FOWLER–NORDHEIM CLAMP ON THE FLOOR POTENTIAL: TUNNELLING PARAMETERS FROM STEADY VOLTAGES

Premises and conventions

The floor of an etched feature is an oxide etch stop of thickness t on a conducting substrate. The plasma delivers to it a net positive current density J, the ion current less the electron current. The floor charges positively, and electrons tunnel from the substrate through the oxide and cancel the arriving charge. The floor potential V is the voltage drop across the oxide itself, counted positive when the floor is positive. The model has three premises.

P1. The oxide is planar, holds no trapped charge and keeps its thickness while V settles. Its field is uniform, E = V/t. Charge leaves the floor by no path other than tunnelling.

P2. The tunnelling current density obeys the Fowler–Nordheim law with positive constants a and b:

J_FN = aE² exp(−b/E).   (1)

P3. The substrate is a gas of free electrons of mass m and charge −q at zero temperature. The barrier is triangular, without image lowering, and its height above the Fermi level is the energy Φ, with qV > Φ. The electron mass in the oxide is μm. The transmission is the WKB exponential for the energy of motion normal to the interface. Its exponent is taken to first order about the Fermi level, and the integral over energies below that level is extended to infinity.

Results that contain Φ or μ rest on all three premises, and the others on P1 and P2. W is the principal Lambert function: for z > 0, W(z) is the positive solution of W exp(W) = z. Inside logarithms, voltages are taken in volts and current densities in mA/cm². The symbol δ marks a small change, or an error in the sense of estimate minus true value. Errors are carried to first order, and each quoted uncertainty is one standard deviation.

Statements

Statement 1 (the clamp). A constant current J > 0 gives one steady floor potential,

V = tb/(2W(z)),   z = (b/2)√(a/J).   (2)

A floor that starts uncharged and receives a current no greater than J does not rise above this potential.

Statement 2 (sensitivity). With u = W(z) = b/(2E), small changes of the conditions and constants shift the steady potential by

δ ln V = δ ln t + (δ ln J − δ ln a + 2u δ ln b)/(2(1 + u)).   (3)

Statement 3 (what steady voltages determine). The curve V(J) depends on a, b and t through the two combinations A = a/t² and B = bt, and it is equivalent to the straight line

ln(J/V²) = ln A − B/V.   (4)

Under P3 the constants of (1) are

a = q³/(16π²ħμΦ),   b = 4Φ√(2Φμm)/(3ħq),   (5)

and these relations invert to

Φ = 3πB√(ħ³A/(2qm)),   μ = 9ħ²q²B²/(32mt²Φ³).   (6)

The barrier height thus follows from the curve without knowledge of the thickness. The mass ratio μ and the constants a and b need a separate value of t.

Statement 4 (estimates and their errors). Let pairs (Jᵢ, Vᵢ) be read at two or more different currents. Let all errors be independent and of zero mean, with standard deviation σ_V for each voltage, relative standard deviation ε_J for each current and relative standard deviation ε_t for the thickness. Define

xᵢ = 1/Vᵢ,   yᵢ = ln(Jᵢ/Vᵢ²),   gᵢ = 2xᵢ + Bxᵢ²,   wᵢ = 1/(ε_J² + gᵢ²σ_V²).   (7)

Put S = Σwᵢ, let a bar denote a weighted mean, as in x̄ = Σwᵢxᵢ/S, and put D = Σwᵢ(xᵢ − x̄)². The weighted least-squares estimates are

B = −Σwᵢ(xᵢ − x̄)yᵢ/D,   ln A = ȳ + Bx̄.   (8)

Write ū = Bx̄/2 and κ = 1/(B√D). A derived quantity Q for which δ ln Q = α δ ln A + β δ ln B + γ δ ln t has the variance

σ²(ln Q) = α²/S + (2αū + β)²κ² + γ²ε_t².   (9)

The problem

A model of a thermal oxide etch stop has the thickness t = 20 ± 0.2 nm. The following steady floor potentials were made for this exercise and rounded as data are. They describe the model, and so does everything inferred from them.

i     Jᵢ (mA/cm²)     Vᵢ (V)
1     0.02     17.01
2     0.1     17.91
3     0.5     18.96
4     2     19.92
5     10     21.20

Each voltage has σ_V = 0.01 V, rounding included, and each current has ε_J = 1.0%. The thickness has ε_t = 1.0%. The unknowns are a, b, Φ and μ, and the clamp potential V₀ at the working current J₀ = 5 mA/cm², where no reading was taken. Each is wanted with its uncertainty.

Proof of Statement 1

From (1), d ln J_FN/d ln E = 2 + b/E, which is positive. J_FN therefore rises strictly with E, from zero as E → 0 to infinity as E → ∞, and the steady condition J_FN = J has one solution. Substituting E = b/(2u) in that condition gives

J = (ab²/(4u²)) exp(−2u).

Taking the positive square root and rearranging gives u exp(u) = (b/2)√(a/J) = z. Hence u = W(z), and V = tE = tb/(2u) is (2).

Let C > 0 be the capacitance of the floor per unit area and τ the time. Conservation of charge requires

C dV/dτ = J − J_FN(V/t).

For constant J the right side is positive below the potential (2) and negative above it, so V moves monotonically toward that potential from either side. If the delivered current varies but stays at or below J, then dV/dτ is negative at every potential above (2). A floor that starts at V = 0 therefore cannot rise above it.

Proof of Statement 2

The logarithm of the steady condition is ln J = ln a + 2 ln E − b/E. The last term varies as δ(b/E) = 2u(δ ln b − δ ln E), so

δ ln J = δ ln a − 2u δ ln b + 2(1 + u) δ ln E.

Solving for δ ln E and adding δ ln t gives (3). In particular, the logarithmic slope of the potential against the current is 1/(2(1 + u)).

Proof of Statement 3

Putting E = V/t in the steady condition gives J = AV² exp(−B/V), whose logarithm is (4). Different currents give different voltages, so two error-free readings fix the line and with it A and B. For any k > 0, replacing t by kt, a by k²a and b by b/k leaves A and B unchanged. No number of further readings on the same oxide can therefore separate t from a and b.

To obtain (5), consider electrons whose energy of normal motion lies a depth ζ below the Fermi level. Their occupied transverse wave vectors fill a disc of area 2πmζ/ħ². The density of states in wave-vector space is 2/(2π)³ per unit volume, spin included, and the normal velocity times the interval of normal wave number is dζ/ħ. The current density that strikes the barrier in the interval dζ is the product of these factors and q, namely qmζ dζ/(2π²ħ³).

At a distance ξ into the oxide the barrier stands Φ + ζ − qEξ above the normal energy. The transmission is exp(−G), with the WKB integral taken from the interface to the turning point:

G = (2/ħ) ∫ √(2(Φ + ζ − qEξ)μm) dξ = (b/E)(1 + ζ/Φ)^(3/2).

Here b has the value given in (5). To first order in ζ, G = b/E + ζ/d, where d = 2ΦE/(3b). The integral of ζ exp(−ζ/d) from zero to infinity is d², so

J_FN = (qm/(2π²ħ³)) (2ΦE/(3b))² exp(−b/E).

This has the form (1), with

ab² = AB² = 2qmΦ²/(9π²ħ³).   (10)

Inserting b² from (5) gives the stated a. Both t and μ are absent from (10), and solving it for Φ gives the first of (6). Squaring the expression for b and setting b = B/t gives the second.

Proof of Statement 4

Let A° and B° be the true values, and let eᵢ = yᵢ − ln A° + B°xᵢ be the misfit of reading i from the true line. It vanishes for error-free data. A voltage error moves both coordinates of the point, since δxᵢ = −xᵢ²δVᵢ and δyᵢ = δ ln Jᵢ − 2xᵢδVᵢ. Together these give

eᵢ = δ ln Jᵢ − gᵢδVᵢ.   (11)

The eᵢ are independent, and their variances are the 1/wᵢ of (7).

Define the residuals rᵢ = yᵢ − ln A + Bxᵢ and minimise χ² = Σwᵢrᵢ² at fixed weights. The two conditions are Σwᵢrᵢ = 0 and Σwᵢxᵢrᵢ = 0, and their solution is (8). Insert yᵢ = ln A° − B°xᵢ + eᵢ in (8) and use Σwᵢ(xᵢ − x̄) = 0. The errors of the estimates are then

δB = −Σwᵢ(xᵢ − x̄)eᵢ/D,   δ ln A = ē + x̄ δB.   (12)

These expressions are already of first order in the eᵢ, so errors in the weights and in the xᵢ that multiply them act at second order. A preliminary estimate of B therefore suffices in gᵢ.

Since eᵢ has the variance 1/wᵢ, the mean ē has the variance Σwᵢ/S² = 1/S, and δB has the variance Σwᵢ(xᵢ − x̄)²/D² = 1/D. Thus κ is the relative standard deviation of B. The covariance of ē and δB is −Σwᵢ(xᵢ − x̄)/(SD) = 0. With x̄ δB = 2ū δ ln B, the error of a derived quantity becomes

δ ln Q = α ē + (2αū + β) δ ln B + γ δ ln t.

The three terms are uncorrelated, and adding their variances gives (9).

The coefficients for a and b follow from a = At² and b = B/t, and those for Φ and μ from (6). Those for V₀ follow from (3) at fixed J₀, with u₀ the value of u there. In that substitution the terms in δ ln t cancel.

Q      α                   β                γ
a      1                   0                2
b      0                   1                −1
Φ      1/2                 1                0
μ      −3/2                −1               −2
V₀     −1/(2(1 + u₀))      u₀/(1 + u₀)      0

Solution

The line through the first and last readings gives the preliminary value B = (y₅ − y₁)/(x₁ − x₅) = 497.0 V, which is used in gᵢ and wᵢ. The table lists the transformed data, the weights and the residuals of the final fit.

i     xᵢ (1/V)     yᵢ     gᵢ (1/V)     wᵢ     rᵢ
1     0.058789     -9.5796     1.84     2290     -0.0167
2     0.055835     -8.0733     1.66     2660     0.0242
3     0.052743     -6.5778     1.49     3112     -0.0142
4     0.050201     -5.2903     1.35     3534     0.0124
5     0.047170     -3.8054     1.20     4098     -0.0063

The sums are S = 1.569 × 10⁴, x̄ = 0.052121 V⁻¹, ȳ = -6.2554 and D = 0.2532 V⁻². With A in mA/(cm² V²), equations (8) and (9) give

B = 496.1 ± 2.0 V,   ln A = 19.60 ± 0.10,

with ū = 12.93 and κ = 0.401%. The minimum of χ² is 3.52. For a linear fit of two parameters to five independent readings weighted by their inverse variances, its expected value is 3.

The thickness and (6) then give the model parameters, and (9) gives their errors.

Q      estimate      σ(ln Q)
a      1.30 × 10⁻⁶ A/V²      0.11
b      24.8 V/nm      0.011
Φ      3.34 eV      0.056
μ      0.355      0.16

The lowest reading, 17.01 V, exceeds Φ/q, so the condition of P3 for a triangular barrier is met by all five.

At the working current, z = 2.00 × 10⁶ and u₀ = 12.02. Equation (2) gives the field E₀ = 1.032 V/nm and the clamp potential

V₀ = 20.631 ± 0.009 V.

The logarithmic slope against the current is 0.0384. Doubling the current raises the potential from V₀ to 21.19 V, an increase of 2.7%. The field in (2) does not depend on t, so an etch stop thinned to half its thickness clamps at 10.32 V under the same current.

The steady floor potential (2) is plotted against the current density with the fitted a and b, for t = 20 nm and for half that thickness, together with the five readings. While the current grows by a factor of 500 from the first reading to the last, the potential rises by only 25%. Halving the thickness, by contrast, halves the potential at every current.

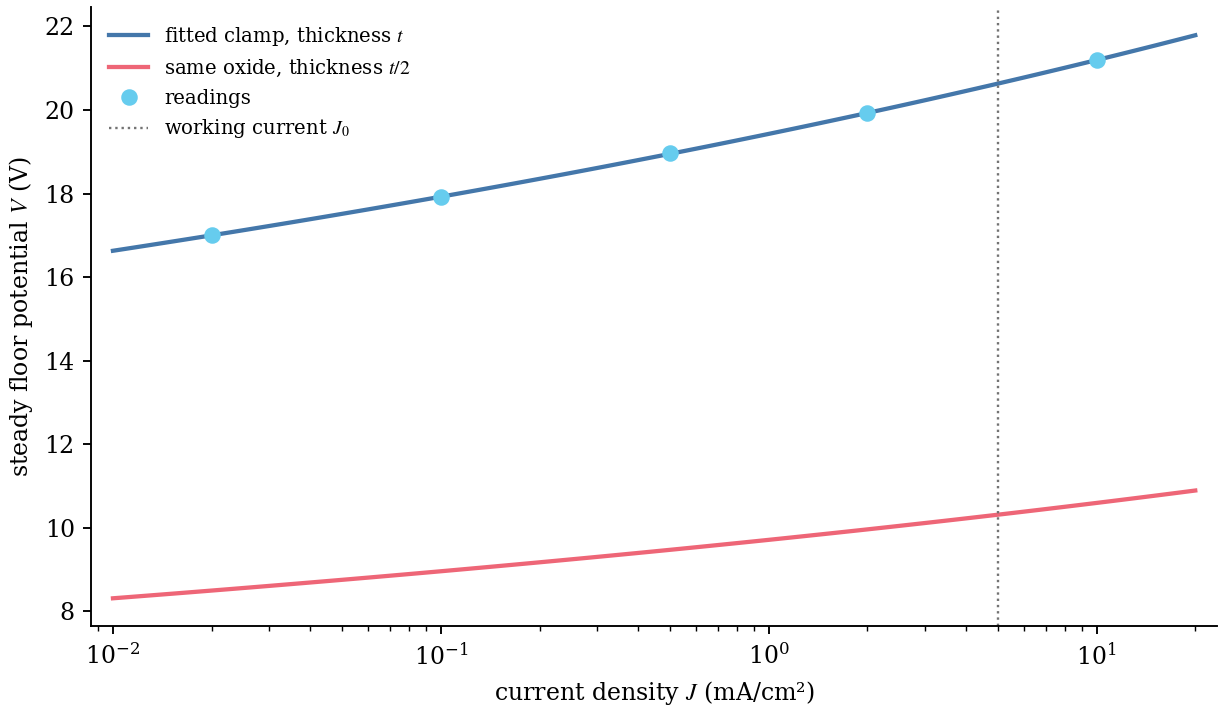

How the random errors carry through

For the barrier height and for the clamp potential, (9) reads

σ²(ln Φ) = 1/(4S) + (1 + ū)²κ²,

σ²(ln V₀) = [1/(4S) + (u₀ − ū)²κ²]/(1 + u₀)².

The slope error κ enters ln Φ multiplied by 1 + ū = 13.9. This factor arises because ln A is the intercept of the line (4) at x = 0, a distance x̄ from the centre of the data. The same error enters ln V₀ multiplied by |u₀ − ū|/(1 + u₀) = 0.070, because the working point lies among the readings. The relative error of Φ is consequently 140 times that of V₀.

For μ the multiplier of κ has the magnitude 1 + 3ū = 39.8, and the slope term exceeds the thickness term 2ε_t. For b the order is reversed, since ε_t exceeds κ. A better value of the thickness would thus remove the larger part of the variance of b and the smaller part of that of μ, and it would leave the variances of Φ and V₀ unchanged.

By (12), the covariance of ln A and ln B is 2ūκ². Their correlation coefficient is 2ūκ/σ(ln A) = 0.9970. The coefficients α and β of V₀ have opposite signs, so the correlated errors largely cancel in it. Adding them as if they were independent would give an uncertainty of 0.11 V in place of 0.0085 V.

The correlation can be displayed by a second parameter set. Raise B by one standard deviation, κB, and let ln A follow through the second of (8). Each residual changes by κB(xᵢ − x̄). Since Σwᵢrᵢ(xᵢ − x̄) = 0 at the minimum, χ² rises by κ²B²D = 1. The new set has Φ = 3.53 eV and μ = 0.303, yet its clamp potential differs from V₀ by 5.7 mV.

How errors shared by all readings carry through

An error common to all readings violates the independence assumed in (9) and must be carried separately. The weights are held fixed in the three cases that follow.

If every current is too high by a factor k, every yᵢ rises by ln k. By (8), B is unchanged and A is multiplied by k. By (6), Φ is multiplied by k^(1/2) and μ by k^(−3/2). The residuals stay the same, so χ² cannot reveal this error.

If every voltage is too high by a factor k, B is multiplied by k and A by 1/k². The product AB² is unchanged, and by (10) so is Φ. The mass ratio is multiplied by k² and the predicted V₀ by k. The residuals again stay the same.

If every voltage is too high by a constant Δ, then (11) gives eᵢ = −gᵢΔ, and (12) becomes

δB = Δ Σwᵢ(xᵢ − x̄)gᵢ/D,   δ ln A = −ḡΔ + x̄ δB.   (13)

For an assumed offset Δ = 0.1 V these give δB = 5.44 V and δ ln A = 0.137. The barrier height then shifts by δ ln Φ = δ ln A/2 + δB/B = 0.080, which exceeds its random error of 0.056. Repeating the fit with the shifted voltages gives a change in ln Φ of 0.079 and a minimum χ² of 3.66. That minimum differs from the original one by less than 1, so the quality of the fit gives little sign of the offset. By (13), the shift of ln Φ stays below its random error if the zero of the voltage scale is known to better than 70 mV.

Comparison with the generating values

The readings were made from (2) and (5) with the assumed model values Φ = 3.2 eV and μ = 0.4 at t = 20 nm. Each voltage was then displaced, and the largest displacement, rounding included, is 14 mV. The generating model has a clamp potential of 20.637 V at the working current.

Measured in the standard deviations given by (9), the error of the inferred ln Φ is 0.74, that of ln μ is -0.74 and that of V₀ is -0.63. All three are smaller than one standard deviation in magnitude. The errors of Φ and μ have opposite signs, as do their multipliers of the slope error, 1 + ū and −(1 + 3ū). The five readings recover the clamp potential of the model to 0.026%, its barrier height to 4.2% and its tunnelling mass to 11%.